The question

Fluorine atoms flow through a nickel-plated exhaust duct whose wall carries a uniform film of amorphous silicon. The film clears from the inlet onward, and the wall at distance x becomes bare at the time

t(x) = t₀{1 + (λ_r/λ_f)[exp(x/λ_r) − 1]},  t₀ = νNh₀/(kc₀).  (1)

Here h₀ is the initial thickness, N the number of Si atoms per unit volume of film, ν the number of F atoms spent per Si atom, k the etch coefficient and c₀ the inlet concentration of F atoms. The concentration decays over the length λ_r along bare nickel and over λ_f along coated wall. A duct of length L is clean at T = t(L).

In which direction, and by what factor, does T move when the thickness, the fluorine feed, the etch coefficient, the recombination on nickel, the size of the duct or the gas flow is doubled? Does the position of a damaged stretch of plating matter? Does an endpoint signal follow the change in T?

On "plug flow"

The duct is straight and round, with diameter d, perimeter P = πd and cross-section A = πd²/4, and its temperature is uniform and constant. The atoms are dilute in a carrier gas, so the volume flow Q, taken at the pressure and temperature of the duct, is the same at every x, and the gas speed is u = Q/A. The concentration c is uniform across the section and moves with the gas, without axial diffusion. The feed of Φ = Qc₀ atoms per unit time is switched on at time zero and held constant. The film is thin compared with d.

All wall reactions are of first order: a coefficient with the dimension of a velocity, multiplied by c, gives the F atoms lost per unit area and time. The film takes kc for the etch Si + 4F → SiF₄, so that ν = 4, and k_s·c for recombination on its surface. Its total coefficient is k_f = k + k_s. Bare nickel takes k_r·c by recombination. A wall element switches from k_f to k_r when its film vanishes. The products F₂ and SiF₄ leave without further reaction. These premises set the range of validity of all that follows.

On the clock and the two lengths

With laboratory time t′ and the local wall coefficient k_w, the balance of F atoms is ∂c/∂t′ + u ∂c/∂x = −(P/A)k_w·c. Count time at each position from the arrival of the first gas, t = t′ − x/u. At fixed t the balance becomes Q ∂c/∂x = −Pk_w·c, with no time derivative left. Hence

λ_r = Q/(Pk_r),  λ_f = Q/(Pk_f),  ρ ≡ λ_f/λ_r = k_r/k_f.  (2)

The ratio ρ is a property of the two surfaces and is independent of flow and diameter. All times below are read on the clock t; the laboratory clock shows the end of the clean later by the transit time L/u.

On the leading 1

Define the dose D(x,t) as the time integral of c at x. While film remains, its thickness is h = h₀ − kD/(νN), so an element clears when its dose reaches νNh₀/k = c₀t₀. The inlet sees c₀ from the start and clears at t₀. This waiting time is the leading 1 in (1). Since c falls with x at every instant, so does the dose, and the bare wall is a single interval from the inlet to a front X(t).

On the exponent, which contains λ_r and not λ_f

Gas that reaches a point x ahead of the front has crossed a length X of nickel and a length x − X of film:

c(x,t) = c₀ exp(−X/λ_r) exp[−(x − X)/λ_f].  (3)

That point lay ahead of the front at all earlier times too, so every contribution to its dose varies with x as exp(−x/λ_f). At the front the dose equals c₀t₀. These two facts fix the dose and the thickness for t ≥ t₀ and x ≥ X:

D = c₀t₀ exp[−(x − X)/λ_f],  h = h₀{1 − exp[−(x − X)/λ_f]}.  (4)

The film edge is thus a ramp of width λ_f that moves without changing shape. Differentiate D at fixed x and set ∂D/∂t equal to (3). The factor containing x − X cancels and leaves

dX/dt = (λ_f/t₀) exp(−X/λ_r).  (5)

Integrating dt = (t₀/λ_f) exp(X/λ_r) dX from X = 0 at t = t₀ gives (1). The film sets the starting speed λ_f/t₀, and the nickel already uncovered sets the slowing.

On "exponentially more time"

By (5), of two sections of equal length a distance Δx apart, the farther takes exp(Δx/λ_r) times as long to cross. For k_r → 0, (1) becomes t = t₀(1 + x/λ_f), and the front keeps its speed. The slowing is therefore the work of recombination on the cleaned wall, and its strength in a given duct is measured by a = L/λ_r.

On where the atoms go

The signs of the responses can be found by counting atoms. Of the ΦT atoms fed, some escape, some are taken by coated wall and some recombine on nickel.

The outlet has received the dose c₀t₀ when it clears, so Qc₀t₀ = Φt₀ atoms have escaped. Each unit area takes up k_f·c₀t₀ atoms while it is coated, which for the area PL makes Φt_f, with t_f = t₀L/λ_f. The nickel takes the fraction 1 − exp(−X/λ_r) of the feed. Integration of this fraction over time with (5) gives Φt_r, with t_r = t_f(g − 1) and g(a) = (eᵃ − 1)/a. The sum reproduces (1) at x = L:

T = t₀ + t_f + t_r = t₀ + t_f·g(a),  (6)

t₀ = νNh₀Q/(kΦ),  t_f = (νNh₀PL/Φ)(1 + k_s/k),  a = k_r·PL/Q.  (7)

Call t_f·g the travel time of the front, and w = t_f·g/T its share of T. The response of g is described by

m = d ln g/d ln a = a/(1 − e⁻ᵃ) − 1.

The series g = 1 + a/2 + a²/6 + … has positive coefficients, so m is positive. For any parameter p, define the sensitivity S = ∂ ln T/∂ ln p. A small relative change of p produces S times that relative change in T.

On the reference duct

Take d = 5 cm, L = 4 m, Q = 0.02 m³/s, c₀ = 5 × 10¹⁵ cm⁻³ and h₀ = 100 nm. Assume for the film N = 5 × 10²² cm⁻³, k = 0.4 m/s and k_s = 0.1 m/s, and for the plating k_r = 0.08 m/s. These four are assumed parameters, so the results belong to the model and are not data on silicon or nickel.

The feed is Φ = 1.00 × 10²⁰ atoms per second and the transit time is 0.393 s. From (2), λ_r = 1.59 m, λ_f = 0.255 m and ρ = 0.160, so a = 2.51. The three parts of (6) are t₀ = 10 s, t_f = 157 s and t_r = 552 s, and T = 719 s. The nickel takes the largest part of the feed, 76.8 %, while 17.5 % ends up in SiF₄. The front needs 6.59 times as long for the last quarter of the duct as for the first. For this duct, w = 0.986 and m = 1.73.

Each change below starts from this duct. Unless stated otherwise, h₀, Φ, Q, L, d and the wall coefficients other than the one changed keep their values.

Change 1: twice the thickness, or twice the feed

Reasoning. Neither h₀ nor c₀ enters a decay length. A film twice as thick needs twice the dose everywhere, and a gas twice as rich delivers a given dose in half the time. The front passes through the same sequence of positions on a stretched or compressed clock.

Calculation. Both t₀ and t_f are proportional to h₀/Φ, and a is unchanged. Thus S = 1 for h₀ and S = −1 for Φ. Twice the thickness gives 1440 s, and twice the feed gives 360 s.

Change 2: twice the etch coefficient

Reasoning. The dose needed is halved, so half as many atoms escape and half as many recombine on the film. The number bound in SiF₄ is fixed by the amount of silicon. In (5), the shorter t₀ is partly offset by a shorter λ_f, because a more reactive film strips the gas over a shorter distance. T must fall, but by little when escape takes a small part of the feed and k_s is small compared with k.

Calculation. By (7), t₀ is halved, t_f is multiplied by 1 − k_s/(2k_f) = 0.900, and a is unchanged. The result is 643 s, a saving of about a tenth. The sensitivity is

S = −(1 − w) − w·k_s/k_f.

Even for k → ∞ the time falls no lower than (k/k_f)t_f·g, evaluated with the reference values, which is 567 s. At that limit every atom that reaches the front etches, and the clean is paced by delivery.

Change 3: twice the recombination on nickel

Reasoning. The coefficient k_r enters neither t₀ nor t_f, so the start of the clean is unaffected. At the inlet the front has no nickel behind it and keeps its speed. At the outlet it receives the fraction e⁻²ᵃ of the feed in place of e⁻ᵃ, and is slower by eᵃ. T must rise, and the travel time must grow by a factor between 1 and eᵃ.

Calculation. The factor is the mean of these two bounds:

g(2a)/g(a) = (eᵃ + 1)/2 = 6.67.

T rises to 4740 s, and S = wm. Halving k_r instead multiplies the travel time by 2/(exp(a/2) + 1) and gives 324 s. A plating with k_r = 0 would give t₀ + t_f = 167 s. Doubling k_r therefore costs more time than removing the recombination altogether would save.

Change 4: twice the length, or twice the diameter

Reasoning. The added second half of a longer duct is a copy of the first, fed through bare nickel that passes the fraction e⁻ᵃ of the atoms. The front should take eᵃ times as long to cross it, so the travel time should grow by 1 + eᵃ.

A duct of twice the diameter has half the wall area per unit volume, which halves the loss rate of an atom. At fixed Q, however, the atom stays four times as long. The loss per unit length doubles, and the wider duct should respond like the longer one.

Calculation. In (7), P and L occur as the product PL, the wall area. Either change doubles t_f and a and leaves t₀ alone. The travel time is multiplied by 2g(2a)/g(a) = eᵃ + 1 = 13.3, and T becomes 9470 s in both cases. The sensitivity is S = w(1 + m). Its part w comes from the additional silicon, and its part wm from the additional nickel.

Change 5: twice the flow at the same inlet concentration

Reasoning. Carrier and fluorine feed are doubled together. The inlet sees the same c₀ and clears at the same t₀. Both decay lengths double, so that, measured in decay lengths, the duct is half as long. This reverses Change 4, and the travel time must fall by more than half.

Calculation. Both t_f and a are halved. The travel time is multiplied by 1/(exp(a/2) + 1) = 0.222, T becomes 167 s, and S = −w(1 + m).

Change 6: twice the flow at the same fluorine feed

Reasoning. Carrier gas is added at fixed pressure, so Q doubles and c₀ is halved. The outlet needs the same dose as before while twice the volume passes it, so twice as many atoms escape. The coated wall takes the same number as before. The nickel takes fewer, because the atoms pass it faster. Two effects of opposite sign compete. In the reference duct the nickel takes far more atoms than escape, so dilution should shorten the clean.

Calculation. By (7), t₀ doubles, t_f is unchanged and a is halved, so

S = (1 − w) − wm.

T falls to 334 s. In this duct, doubling the flow with carrier gas saves more time than doubling the fluorine feed did in Change 1.

The sign reverses at high flow. Since t₀ = t_f·ρ/a, equation (6) can be written T = t_f(ρ + eᵃ − 1)/a, where t_f and ρ are independent of Q and a is proportional to 1/Q. Setting dT/da = 0 gives

(a − 1)eᵃ + 1 = ρ.  (8)

The left side starts from zero at a = 0 and has the positive derivative aeᵃ, so there is a single root. It is a* = 1 + W[(ρ − 1)/e], with W the principal branch of the Lambert function, defined by W(y) exp W(y) = y. A sufficiently small increase of Q at fixed Φ shortens the clean for a > a* and lengthens it for a < a*. Inserting (8) into T gives the minimum, t_f·exp(a*). Here a* = 0.480, reached at 5.23 times the reference flow, and the shortest clean at this feed takes 254 s.

The reversal of sign at the root of (8) can be seen by plotting T and its three parts in (6) against the flow, in units of the reference flow of 0.02 m³/s, with the duct, the film and the feed of Φ = 1.00 × 10²⁰ atoms per second held fixed. Added carrier gas lowers the nickel part t_r steeply at first, raises the escape part t₀ in proportion to Q and leaves t_f unchanged. Their sum passes through a broad minimum at 5.23 times the reference flow, beyond which further dilution costs more in escaping atoms than it saves on the nickel.

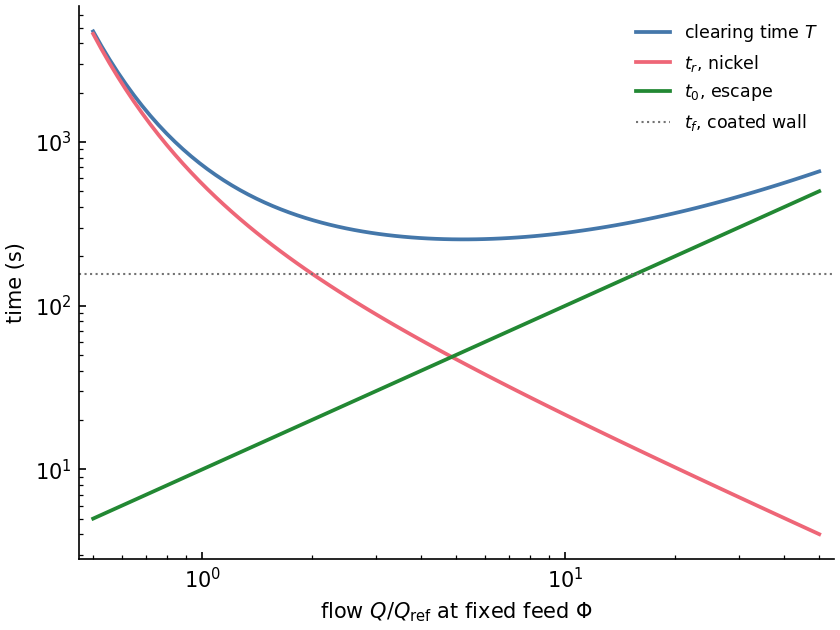

On estimating a doubling from S

A power law with exponent S would change T by 2^S. The list sets this estimate beside the ratio of new to old T obtained from (1).

Thickness: S = 1, estimate 2, ratio 2.
Feed at fixed Q: S = −1, estimate 1/2, ratio 1/2.
Etch coefficient: S = −0.211, estimate 0.864, ratio 0.894.
Recombination on nickel: S = 1.71, estimate 3.27, ratio 6.59.
Length or diameter: S = 2.70, estimate 6.48, ratio 13.2.
Flow at fixed c₀: S = −2.70, estimate 0.154, ratio 0.232.
Flow at fixed Φ: S = −1.70, estimate 0.308, ratio 0.465.

No ratio lies below its estimate, for the following reason. By (6), (7) and the series for g, T is a sum of powers pⁿ of the parameter with positive coefficients. Weight each power by its share of T. Then S is the mean of n, and the doubling ratio is the mean of 2ⁿ. Since 2ⁿ is convex in n, Jensen's inequality makes the ratio at least 2^S, with equality for a single power. In the last five cases the estimate understates a loss of time and overstates a saving.

Change 7: one damaged stretch of plating

Model the damage as a doubling of k_r between x_p and x_p + ℓ, with the film unchanged.

Reasoning. While the stretch is coated, the gas does not touch its nickel. Once bare, it takes atoms from everything downstream. T must rise wherever the stretch lies, and rise more the nearer it is to the inlet.

Calculation. The argument leading to (4) used the uniformity of the coated wall and holds unchanged. In (5), X/λ_r is replaced by the integral of Pk_r/Q from 0 to X. With Δ = ℓ/λ_r, where λ_r is the undamaged value, the exponent gains (X − x_p)/λ_r inside the stretch and Δ beyond it. Integrating over the three parts of the duct and subtracting the reference time gives

δT = (t₀/ρ){(exp Δ − 1)eᵃ − ½[exp(2Δ) − 1] exp(x_p/λ_r)}.  (9)

This decreases with x_p, and at x_p = L − ℓ it still has the positive value (t₀/ρ)eᵃ(cosh Δ − 1). For ℓ = 1 m the clean lengthens by 596 s if the stretch begins at the inlet and by 157 s if it ends at the outlet. Both ducts have the same mean k_r, so that mean does not determine T.

On the endpoint signal under Change 3

Let the clean be stopped when the SiF₄ output R has dropped to a fraction θ of its initial value R₀. The coated wall absorbs the difference between the F flows at the front and at the outlet, and the part k/k_f of this difference etches. From (3),

R = [kΦ/(νk_f)] exp(−X/λ_r){1 − exp[−(L − X)/λ_f]}.  (10)

Reasoning. The factor in braces falls because the film runs out. The factor exp(−X/λ_r) falls because the front is starved, and by (1) it equals 1/[1 + ρ(t/t₀ − 1)] for t ≥ t₀. Since R/R₀ ≤ exp(−X/λ_r), the threshold is reached no farther along than X = λ_r ln(1/θ) and no later than t₀[1 + (1/θ − 1)/ρ]. Doubling k_r lowers both bounds while it raises T, so the stop should come with more film left.

Calculation. Take θ = 5 % and solve R/R₀ = θ for X. In the reference duct the stop comes at 628 s, which is 87.3 % of T. The last 0.200 m are still coated, and by (4) the film at the outlet is 54.4 nm thick. With k_r doubled the stop comes earlier, at 603 s, which is 12.7 % of the time now needed. It leaves 1.62 m coated and 99.8 nm at the outlet. The indicated endpoint and the true clearing time have moved in opposite directions.

The F concentration at the outlet responds differently. By (3) it is c₀ exp[−L/λ_f + X(1/λ_f − 1/λ_r)]. For ρ < 1, which holds in both cases, it rises as long as the front moves and becomes constant at T, at the level c₀e⁻ᵃ. Doubling k_r lowers this plateau from 8.10 % to 0.656 % of c₀, and moves its onset from 719 s to 4740 s, together with the end of the clean.